# Reading an excited-state population curve

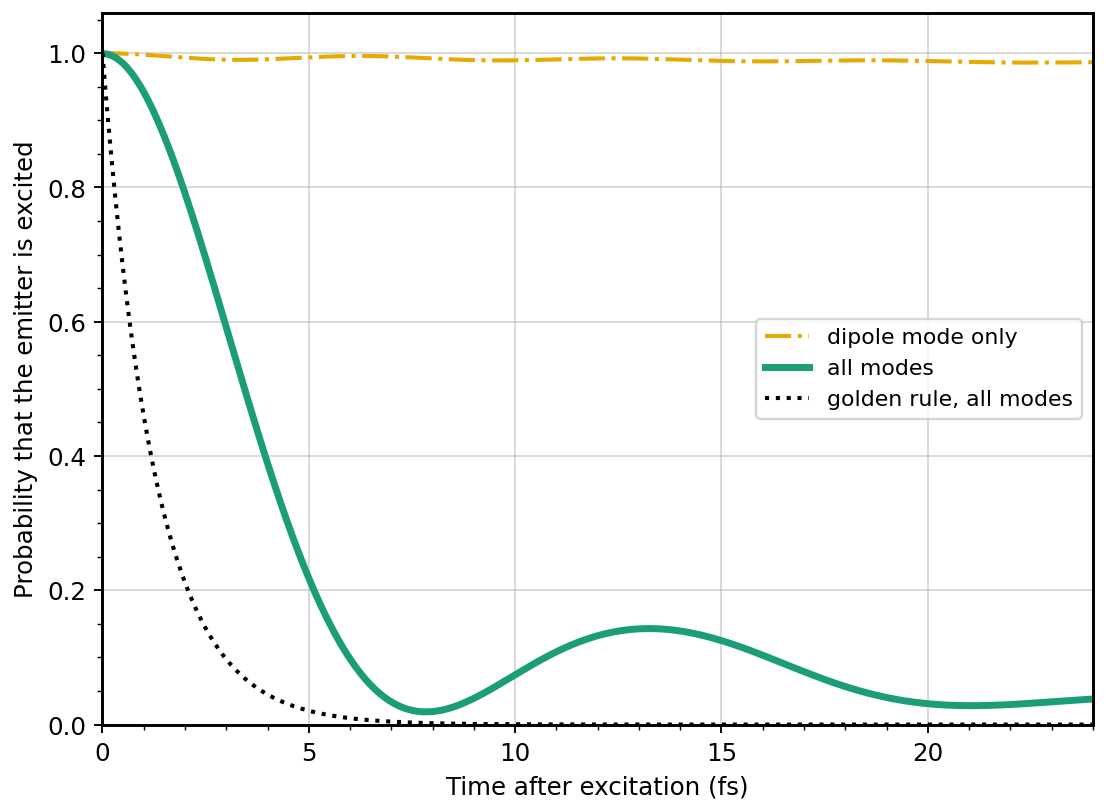

Follow one quantum of energy. At time zero it sits in an emitter 1 nm from a metal sphere of 5 nm radius. The emitter's transition energy is 4.12 eV. The sphere's surface charge can oscillate in many patterns, called modes, and each can take up the quantum. The curves are calculated for a model sphere with a sharp surface and a simple free-electron response.

**1. Start at the top left: how does the quantum leave?**

The solid teal curve leaves 1.0 horizontally. Transfer begins with an amplitude proportional to time, so the lost probability grows as time squared:

$$P \approx 1-\left(\frac{Gt}{\hbar}\right)^2$$

Here $P$ is the probability that the emitter is excited, and $G$ is the total coupling energy to all modes. At 1 fs the curve has dropped by about 0.06. With $\hbar = 0.658$ eV fs,

$$G \approx \frac{0.658\ \text{eV fs}\times\sqrt{0.06}}{1\ \text{fs}} \approx 0.16\ \text{eV}.$$

The first femtosecond gives the total coupling, whatever the individual mode frequencies are.

**2. Look for ripples: is the quantum offered a matching mode?**

The yellow dash-dotted curve keeps only the dipole mode, at 3.46 eV. The quantum barely leaves, and its small excursions repeat. For one weakly damped mode, the ripple period $T$ depends on both the energy mismatch $\Delta$ and the coupling energy $g$:

$$\frac{h}{T} \approx \sqrt{\Delta^2+4g^2}$$

Shallow ripples mean that $g$ is much smaller than $\Delta$, so the period gives the mismatch. Measure the time between neighbouring crests and divide $h = 4.14$ eV fs by it. You should get roughly 0.66 eV. The teal curve's deep swing is different: there, strong coupling helps set the timing.

**3. Look for a rise: does the quantum return?**

Follow the teal curve past its first minimum, near 8 fs. The emitter is now almost certainly unexcited, but that alone doesn't tell you whether the quantum is still in the modes or has become heat in the metal.

The next stretch tells you more. The curve climbs, and nothing except the modes can refill the emitter. Read the height of the hump: at least that much probability was still stored in the sphere, or had never left the emitter, at the minimum. The return is incomplete for two reasons that this curve alone can't separate: the metal absorbs energy, and modes of different frequencies drift out of step.

**4. Compare with an exponential: does the sphere keep a memory?**

The dotted curve is the golden rule, which assigns the quantum a constant escape rate. It starts with a steep slope and can never rise. The teal curve breaks both rules, so here the emitter and modes must be treated together.

In a real metal sphere, the electrons' non-local response would shift the higher modes and spread them out. The times and heights drawn here therefore belong to the model. The reading method carries over: initial curvature for coupling, the period of shallow ripples for detuning, and a rise for returned energy.